The 4f shell in the core: configuration average and the omitted exchange splitting

An f-in-core potential removes the n electrons of a lanthanide 4f shell from the explicit calculation and replaces them by a one-electron operator acting on the valence electrons. We derive this operator, show that it is linear in n, and find the part of the interaction with an s electron that it leaves out.

1. Premises and conventions

Formulas are written in Hartree atomic units: lengths in bohr, energies in hartree, angular momenta in units of ħ. The repulsion of two electrons is g = 1/r₁₂. The spherical harmonics Y_lm(Ω) are normalized to one on the unit sphere, P_k is the Legendre polynomial, and χ_σ with σ = ↑, ↓ are the spin functions. Radial functions u(r) are real and satisfy ∫u² dr = 1, with radial integrals running from 0 to ∞ unless other limits are shown. There are four premises.

(a) The Hamiltonian is the sum of a spin-free one-electron operator and the repulsion g. Scalar-relativistic terms may be part of the one-electron operator, and they then enter the results through the radial functions. Spin–orbit coupling is added in Section 6.

(b) The 4f shell consists of the 14 spin orbitals

φ_i = r⁻¹ u_f(r) Y_3m(Ω) χ_σ,   i = (m, σ),   m = −3, …, 3.

The radial function u_f is the same for all states of the shell and for every n. The remaining core shells are closed and frozen.

(c) The valence orbitals are orthogonal to the core, and their radial functions are held fixed when states or occupations of the 4f shell are compared.

(d) The Hamiltonian is projected onto the states with a fixed number n of 4f electrons, so that configurations with different n do not mix.

The 4f part of the f-in-core potential is defined as the interaction between the shell and the valence electrons, averaged with equal weights over all states of 4fⁿ. It is denoted by V_n.

2. The average over the states of the shell

Let f_i† and f_i create and annihilate an electron in the 4f spin orbital φ_i, and let c_v† and c_v do the same for a valence spin orbital ψ_v. Two-electron integrals are written ⟨pq|g|rs⟩, where p and r belong to electron 1 and q and s to electron 2. The repulsion is one half of the sum of ⟨pq|g|rs⟩ times the operator product p†q†s r, where each letter stands for the operator of its orbital.

By premise (d), the terms that involve both the shell and the valence space must contain one f† and one f. Each such term occurs twice, because the two electrons can be relabelled, and this cancels the factor one half. The direct terms carry the product f_i†c_w†c_v f_j, which equals f_i†f_j c_w†c_v because f_j is moved past two operators. The exchange terms carry f_i†c_w†f_j c_v, which equals −f_i†f_j c_w†c_v because f_j is moved past one. The interaction of the shell with the valence electrons is therefore

H_fv = Σ_ij Σ_vw [⟨iw|g|jv⟩ − ⟨iw|g|vj⟩] f_i†f_j c_w†c_v.   (1)

The average over the states of 4fⁿ is a trace divided by the number of states. A trace does not depend on the basis, so it can be taken over Slater determinants instead of coupled terms. There are B(14, n) determinants, where B is the binomial coefficient. For i ≠ j the operator f_i†f_j changes the determinant and has no diagonal element. For i = j it counts the determinants in which φ_i is occupied, and for n ≥ 1 there are B(13, n − 1) of these. Hence

⟨f_i†f_j⟩_av = δ_ij B(13, n − 1)/B(14, n) = δ_ij n/14.   (2)

The last form also holds for the empty shell. Every spin orbital has the occupation n/14. The averaged density matrix is a multiple of the unit matrix and is unchanged by rotations of space or of spin, so the configuration average is a spherical average and a spin average at once.

Inserting (2) into (1) leaves a one-electron operator in the valence space,

V_n = (n/14) Σ_i (C_i − X_i),   (3)

where the Coulomb and exchange operators act on a valence spin orbital as

C_i ψ(1) = ψ(1) ∫ φ_i*(2) g φ_i(2) d2,
X_i ψ(1) = φ_i(1) ∫ φ_i*(2) g ψ(2) d2.

The symbol ∫d2 includes the sum over the spin of electron 2. The sum in (3) runs over all 14 spin orbitals, so V_n is the fraction n/14 of the Coulomb and exchange potential of the filled shell.

3. Angular reduction

Let ω be the angle between the directions Ω and Ω′ of the two electrons, and let r_< and r_> be the smaller and the larger of their radii r and r′. The Laplace expansion of the repulsion is

g = Σ_k w_k(r, r′) P_k(cos ω),   w_k = (r_<)ᵏ/(r_>)ᵏ⁺¹,   (4)

with k = 0, 1, 2, …. The addition theorem of the spherical harmonics reads

Σ_m Y_lm(Ω) Y_lm*(Ω′) = (2l + 1) P_l(cos ω)/(4π).   (5)

Together with the orthonormality of the harmonics it gives

∫ P_k(cos ω) Y_lm(Ω′) dΩ′ = δ_kl [4π/(2l + 1)] Y_lm(Ω).   (6)

We also need the Legendre series of a product. From the orthogonality relation ∫P_l P_L dx = 2δ_lL/(2l + 1) on the interval from −1 to 1,

P₃(x) P_k(x) = Σ_L (2L + 1) A_k(L) P_L(x),

A_k(L) = ½ ∫ P₃ P_k P_L dx = (3 k L; 0 0 0)².   (7)

The last equality is the standard expression of the integral of three Legendre polynomials by a Wigner 3j symbol, written here with its upper row before the semicolon. The coefficient vanishes unless 3 + k + L is even and |3 − L| ≤ k ≤ 3 + L.

Now let V_n act on a valence spin orbital ψ = r⁻¹u(r)Y_lm(Ω)χ. For l ≠ 3 it is orthogonal to the 4f shell through its angular part. For l = 3, premise (c) requires ∫u u_f dr = 0.

For the Coulomb part, set Ω′ = Ω in (5) and use P₃(1) = 1. With the factor 2 for spin, the density of the filled shell is 14u_f²/(4πr²). It is spherical, so by (6) the angular integration removes every term of (4) except k = 0:

Σ_i C_i ψ = 14 y(r) ψ,   y(r) = ∫ u_f²(r′) (1/r_>) dr′.   (8)

For the exchange part, the sum over σ projects the spin function χ onto ↑ and onto ↓ and adds the two projections. It returns χ itself and gives no factor 2. By (5), the sum over m gives 7P₃(cos ω)/(4π). The angular integral that multiplies w_k is then evaluated with (7) and (6):

(7/4π) ∫ P₃(cos ω) P_k(cos ω) Y_lm(Ω′) dΩ′ = 7 A_k(l) Y_lm(Ω).

Here (6) selects L = l from the series, and its factor 1/(2l + 1) cancels the factor 2L + 1 in (7). The volume element r′² dr′ cancels the two factors 1/r′ of the orbitals, so that

Σ_i X_i ψ = 7 r⁻¹u_f(r) Y_lm(Ω) χ Σ_k A_k(l) ∫ w_k(r, r′) u_f(r′) u(r′) dr′.   (9)

Multiplying (8) and (9) by n/14 gives the averaged potential:

V_n ψ = n r⁻¹ Y_lm χ [ y(r) u(r) − ½ u_f(r) Σ_k A_k(l) ∫ w_k(r, r′) u_f(r′) u(r′) dr′ ].   (10)

The factor ½ is the ratio 7/14: all 14 spin orbitals repel the valence electron, and the 7 with its spin exchange with it. The operator conserves l, m and spin and does not depend on m or on the spin direction. Its Coulomb part is a local function common to all l. Its exchange part is an integral operator in r with coefficients that depend on l.

Define the Slater integrals

F⁰ = ∫∫ u_f²(r) w₀(r, r′) u²(r′) dr dr′,
Gᵏ = ∫∫ u_f(r) u(r) w_k(r, r′) u_f(r′) u(r′) dr dr′.   (11)

The superscripts on F and G are labels, not powers, and no angular factor is absorbed into these integrals. The expectation value of (10) is the configuration-average energy

E_n(l) = ⟨ψ|V_n|ψ⟩ = n [ F⁰ − ½ Σ_k (3 k l; 0 0 0)² Gᵏ ].   (12)

The integral in (7) gives A₃(0) = 1/7 for an s orbital, A₂(1) = 3/35 and A₄(1) = 4/63 for a p orbital, and A₁(2) = 3/35, A₃(2) = 4/105 and A₅(2) = 10/231 for a d orbital. Thus

E_n(s) = n [F⁰ − G³/14],
E_n(p) = n [F⁰ − (3/70)G² − (2/63)G⁴],
E_n(d) = n [F⁰ − (3/70)G¹ − (2/105)G³ − (5/231)G⁵],   (13)

where the integrals in each line are formed with the radial function of that valence orbital.

4. Consequences of the average

By premises (b) and (c), the bracket in (12) does not depend on n. The energy is linear in n, and so is the operator itself:

V_n = n V₁,   V_n − V_(n−1) = V₁.   (14)

At fixed radial functions, the potential for one nonzero occupation determines those for all the others.

To find the behaviour at large r, split the integral (8) at r′ = r and use the normalization of u_f:

y(r) = 1/r − ∫_r^∞ u_f²(r′) (1/r − 1/r′) dr′.   (15)

The difference between r y(r) and 1 is bounded by the fraction of the 4f density outside r, which tends to zero. The exchange term in (10) is proportional to u_f(r) and decays with the 4f function. The potential therefore separates into the field of n point charges and a short-range remainder U_n:

V_n = n/r + U_n.   (16)

The same argument applies to the closed inner shells. If these hold N_c electrons and the nuclear charge is Z, the valence electrons see at large distance the core charge

Q = Z − N_c − n.   (17)

This is also the number of explicit electrons of the neutral atom. A potential with a given Q thus belongs to one 4f occupation.

The operator (10) carries over to a molecule. With the z axis along the bond, a real σ orbital of a diatomic molecule can be expanded about the lanthanide nucleus as Σ_l a_l r⁻¹u_l(r)Y_l0(Ω), with Σ_l a_l² = 1. Since V_n does not connect different l, the expectation value is Σ_l a_l² E_n(l), each term being formed with its own u_l.

For n = 14 there is a single determinant, and the trace in (2) has a single term. Within premises (a) to (d), V₁₄ is then the whole interaction between the shell and the valence electrons. For an open shell, H_fv − V_n is what the potential omits.

5. The omitted term for an s electron

We return to (1) without averaging and restrict the valence operators to one s orbital, r⁻¹u(r)Y₀₀ with Y₀₀ = 1/√(4π). Two spatial integrals are needed. In the direct integral the s density is spherical, so the term k = 0 of (4) is selected, and the remaining angular integral is the overlap of two f harmonics:

⟨m′s|g|ms⟩ = F⁰ δ_m′m.

In the exchange integral each electron carries one f harmonic and one factor Y₀₀. Equation (6) selects k = 3:

⟨m′s|g|sm⟩ = Σ_k Gᵏ (1/4π) ∫∫ Y_3m′*(Ω) P_k(cos ω) Y_3m(Ω′) dΩ dΩ′ = κ δ_m′m,

κ = G³/7.   (18)

Both integrals are diagonal in m and independent of it. The constant κ is the Coulomb self-energy of the product of the f and s orbitals. It is positive whenever that product does not vanish identically, because the Fourier transform 4π/q² of the Coulomb kernel is positive.

In the direct term of (1) each shell keeps its spin. In the exchange term the f electron that is created has the spin of the s electron that is annihilated, and conversely. With ν electrons in the s orbital,

H_fv = nνF⁰ − κ Σ_m Σ_στ f_mσ† f_mτ c_τ† c_σ.   (19)

Let N↑ and N↓ count the 4f electrons of each spin, and let ν↑ and ν↓ count the s electrons. The spin operator Ŝ of the shell has the components

Ŝ_z = ½(N↑ − N↓),   Ŝ₊ = Σ_m f_m↑† f_m↓,   Ŝ₋ = Σ_m f_m↓† f_m↑,

and the spin operator ŝ of the s orbital is built from the c operators in the same way. The terms of the sum in (19) with σ = τ give

N↑ν↑ + N↓ν↓ = ½ nν + 2Ŝ_z ŝ_z.

The terms with σ ≠ τ give

Ŝ₊ŝ₋ + Ŝ₋ŝ₊ = 2(Ŝ_x ŝ_x + Ŝ_y ŝ_y).

Adding the two and using κ/2 = G³/14, we obtain

H_fv = νn [F⁰ − G³/14] − 2κ Ŝ·ŝ.   (20)

The first term is ν times E_n(s) of (13), found here without any averaging. The term omitted by the f-in-core potential is therefore

δH = −(2G³/7) Ŝ·ŝ.   (21)

The trace of Ŝ over the shell vanishes, so δH contributes nothing to V_n. An operator that acts on the valence electrons alone is the same for every state of the shell, whereas δH depends on the orientation of the shell's spin. No adjustment of a valence potential can supply it.

Take one s electron and a state of the shell with spin quantum number S ≥ ½. The total spin S_t is S + ½ or S − ½. Squaring Ŝ + ŝ gives

2Ŝ·ŝ = S_t(S_t + 1) − S(S + 1) − 3/4,

which equals S for S_t = S + ½ and −(S + 1) for S_t = S − ½. The two interaction energies are

E(S + ½) = E_n(s) − S G³/7,
E(S − ½) = E_n(s) + (S + 1) G³/7.   (22)

Since κ is positive, the state of higher spin lies lower. The splitting is

Δ = E(S − ½) − E(S + ½) = (2S + 1) G³/7,   S ≥ ½.   (23)

The two levels have 2S + 2 and 2S spin components, so their weighted shift is κ[−S(2S + 2) + (S + 1)2S] = 0. The f-in-core energy is the centre of gravity of each such pair.

For S = 0 there is no state with spin S − ½. The operator δH vanishes on the single doublet, and there is no splitting. For a doubly occupied s orbital ŝ gives zero, and δH again vanishes. It follows that removing one electron from the s² pair, so as to reach the lower level in (22), takes S G³/7 less energy than the averaged potential gives.

The largest spin of the shell is n/2 for n ≤ 7 and (14 − n)/2 for n ≥ 7. For these states the splitting rises from 2G³/7 at n = 1 to 8G³/7 at n = 7 and falls back to 2G³/7 at n = 13. The average (12) follows the number of 4f electrons, while the omitted splitting follows the number of unpaired ones.

The operator δH contains no orbital variable of the shell. It commutes with every spin-free operator acting on the 4f electrons. Such operators include their mutual repulsion, the electrostatic potential of a neighbouring ion, and the Coulomb and exchange potentials of doubly occupied orbitals. Each eigenstate of these operators with spin S ≥ ½ is therefore split according to (23). The formula holds in a molecule as well, provided that the singly occupied valence orbital is a pure s orbital about the lanthanide nucleus and all other valence orbitals are doubly occupied.

6. One 4f hole with spin–orbit coupling

For n = 13 the spin is S = ½. Equation (22) puts the triplet at −κ/2 and the singlet at +3κ/2 relative to E₁₃(s). We now extend premise (a) by the operator ζ Σ l·s, summed over the 4f electrons, with a constant ζ > 0, and take the surroundings to be spherical.

For one f electron, l·s = ½[j(j + 1) − 12 − 3/4] equals 3/2 for j = 7/2 and −2 for j = 5/2. The sum over the filled shell is 8 × 3/2 − 6 × 2 = 0. Removing one electron thus leaves the energy −3ζ/2 for a hole with j = 7/2 and +2ζ for a hole with j = 5/2. Coupling the s electron gives the total angular momenta J = 4 and 3 from the first and J = 3 and 2 from the second.

In the basis of total spin the same levels are ³F₄, ³F₃, ³F₂ and ¹F₃. The values J = 4 and J = 2 occur once each, so these levels are pure triplets. Measured from E₁₃(s), their energies are

ε₄ = −3ζ/2 − κ/2,   ε₂ = 2ζ − κ/2.   (24)

In the two-dimensional space of ³F₃ and ¹F₃, the spin–orbit operator has the eigenvalues −3ζ/2 and 2ζ, hence the trace ζ/2 and the determinant −3ζ². Its diagonal element in the singlet is zero, because an operator linear in the spins has no expectation value in a state of zero total spin. The trace then fixes the triplet element as ζ/2, and the determinant fixes the squared modulus of the off-diagonal element as 3ζ². Adding δH changes the diagonal elements to ζ/2 − κ/2 and 3κ/2. The eigenvalues are

ε₃± = ζ/4 + κ/2 ± √[(ζ/4 − κ)² + 3ζ²].   (25)

The weighted sum 9ε₄ + 5ε₂ + 7(ε₃₊ + ε₃₋) is zero, so E₁₃(s) is still the centre of gravity. At ζ = 0, equations (24) and (25) return the triplet and the singlet, separated by 2κ. The two levels that belong to the j = 7/2 hole at κ = 0 are separated by

Δ_so = ε₃₋ − ε₄ = 7ζ/4 + κ − √[(ζ/4 − κ)² + 3ζ²].   (26)

To first order in κ/ζ the square root is 7ζ/4 − κ/7, and Δ_so becomes 8κ/7 = 8G³/49. This splitting vanishes with G³ and is likewise absent from the averaged potential.

Equations (24) and (25) connect the spin-free limit with that of strong spin–orbit coupling, as the plot of the four levels against ζ shows for the fixed value κ = 23.3 meV of the model in Section 7. At ζ = 0 the singlet lies 2κ above the triplet, and with growing ζ the levels regroup into a lower pair (J = 4 and 3) for the j = 7/2 hole and an upper pair (J = 2 and 3) for the j = 5/2 hole. The gap that remains within each pair comes from δH, while the averaged potential gives only the centre of gravity, marked by the horizontal line.

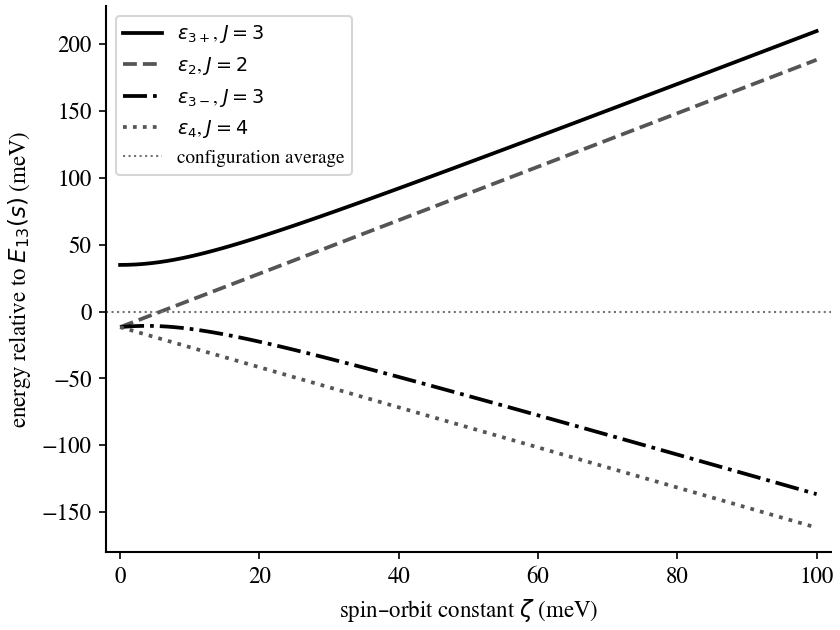

7. Numerical illustration: divalent Yb in YbO

Ytterbium has Z = 70, and the closed shells from 1s to 4d hold N_c = 46 electrons. By (17), Q = 24 − n. The 10-electron potential therefore has 4f¹⁴ in the core and leaves 5s²5p⁶6s² as the explicit electrons of the neutral atom.

We describe YbO by an ionic model, Yb²⁺O²⁻, in which the oxygen ion has closed shells and supplies a spin-free axial field, and the 6s orbital is kept a pure s orbital. Two configurations of Yb²⁺ are compared. The first, 4f¹⁴5s²5p⁶, is described by the 10-electron potential. The second, 4f¹³5s²5p⁶6s¹, has the same ionic charge but n = 13. By premise (d) it lies outside the space of the 10-electron potential, and it requires the 11-electron one.

For the radial functions we assume the nodeless model forms

u_f = N_f r⁴ exp(−αr),   N_f² = (2α)⁹/8!,
u = N_s r³ exp(−βr),   N_s² = (2β)⁷/6!,   (27)

with the assumed exponents α = 6 bohr⁻¹ and β = 1 bohr⁻¹. The second function stands for 6s. The other shells need not be specified, since they do not enter (11). The mean radii are 9/(2α) = 0.750 bohr and 7/(2β) = 3.50 bohr. All energies below are those of this model.

The radial integrals follow from the elementary formula, valid for integer p ≥ 0 and λ > 0,

∫_r^∞ tᵖ exp(−λt) dt = (p!/λᵖ⁺¹) exp(−λr) Σ_(j=0…p) (λr)ʲ/j!.   (28)

Using it in (15) with p = 8 and p = 7 gives

y(r) = (1/r) [1 − exp(−2αr) Σ_(j=0…7) (1 − j/8)(2αr)ʲ/j!].

Multiply by u² and integrate. With γ = α + β, and with the mean value of 1/r in the s orbital equal to β/3,

F⁰ = β/3 − N_s² Σ_(j=0…7) (1 − j/8) (2α)ʲ (5 + j)!/[j! (2γ)⁶⁺ʲ].   (29)

In G³ the product u_f u is N_f N_s r⁷exp(−γr). The regions r′ > r and r′ < r contribute equally, so

G³ = 2N_f²N_s² ∫ r¹⁰ exp(−γr) [∫_r^∞ t³ exp(−γt) dt] dr
   = (12N_f²N_s²/γ¹⁵) Σ_(j=0…3) (10 + j)!/(j! 2¹¹⁺ʲ).   (30)

Converted from hartree, these give F⁰ = 9.055 eV and G³ = 162.9 meV, so that κ = 23.3 meV.

With the 10-electron potential, an electron placed in the model 6s orbital has the Coulomb energy 14F⁰ = 126.775 eV and the exchange energy −G³ = -162.9 meV with the 4f shell. Their sum is E₁₄(s) = 126.612 eV. Subtracting the point-charge term 14β/3 leaves -375 meV as the expectation value of the short-range part U₁₄ in (16). The shell is closed and S = 0, so the average omits no exchange splitting.

With the 11-electron potential, the Coulomb energy is 13F⁰ = 117.719 eV and the exchange energy is −13G³/14 = -151.3 meV, which gives E₁₃(s) = 117.568 eV. The two potentials differ on this orbital by the one-electron step of (14), F⁰ − G³/14 = 9.044 eV.

For the 4f¹³6s¹ ion without the oxygen field, and with an assumed spin–orbit constant ζ = 350 meV, equation (26) places J = 3 at Δ_so = 26.2 meV above J = 4. The first-order expression 8G³/49 gives 26.6 meV.

In the spin-free model of YbO, the axial field sorts the 4f hole by |m| = 0, 1, 2, 3 into Σ, Π, Δ and Φ states. The 6s electron turns each of these into a triplet 11.6 meV below its spin-averaged energy and a singlet 34.9 meV above it. The exchange splitting omitted by the 11-electron potential is the same for all four pairs: 2G³/7 = 46.5 meV.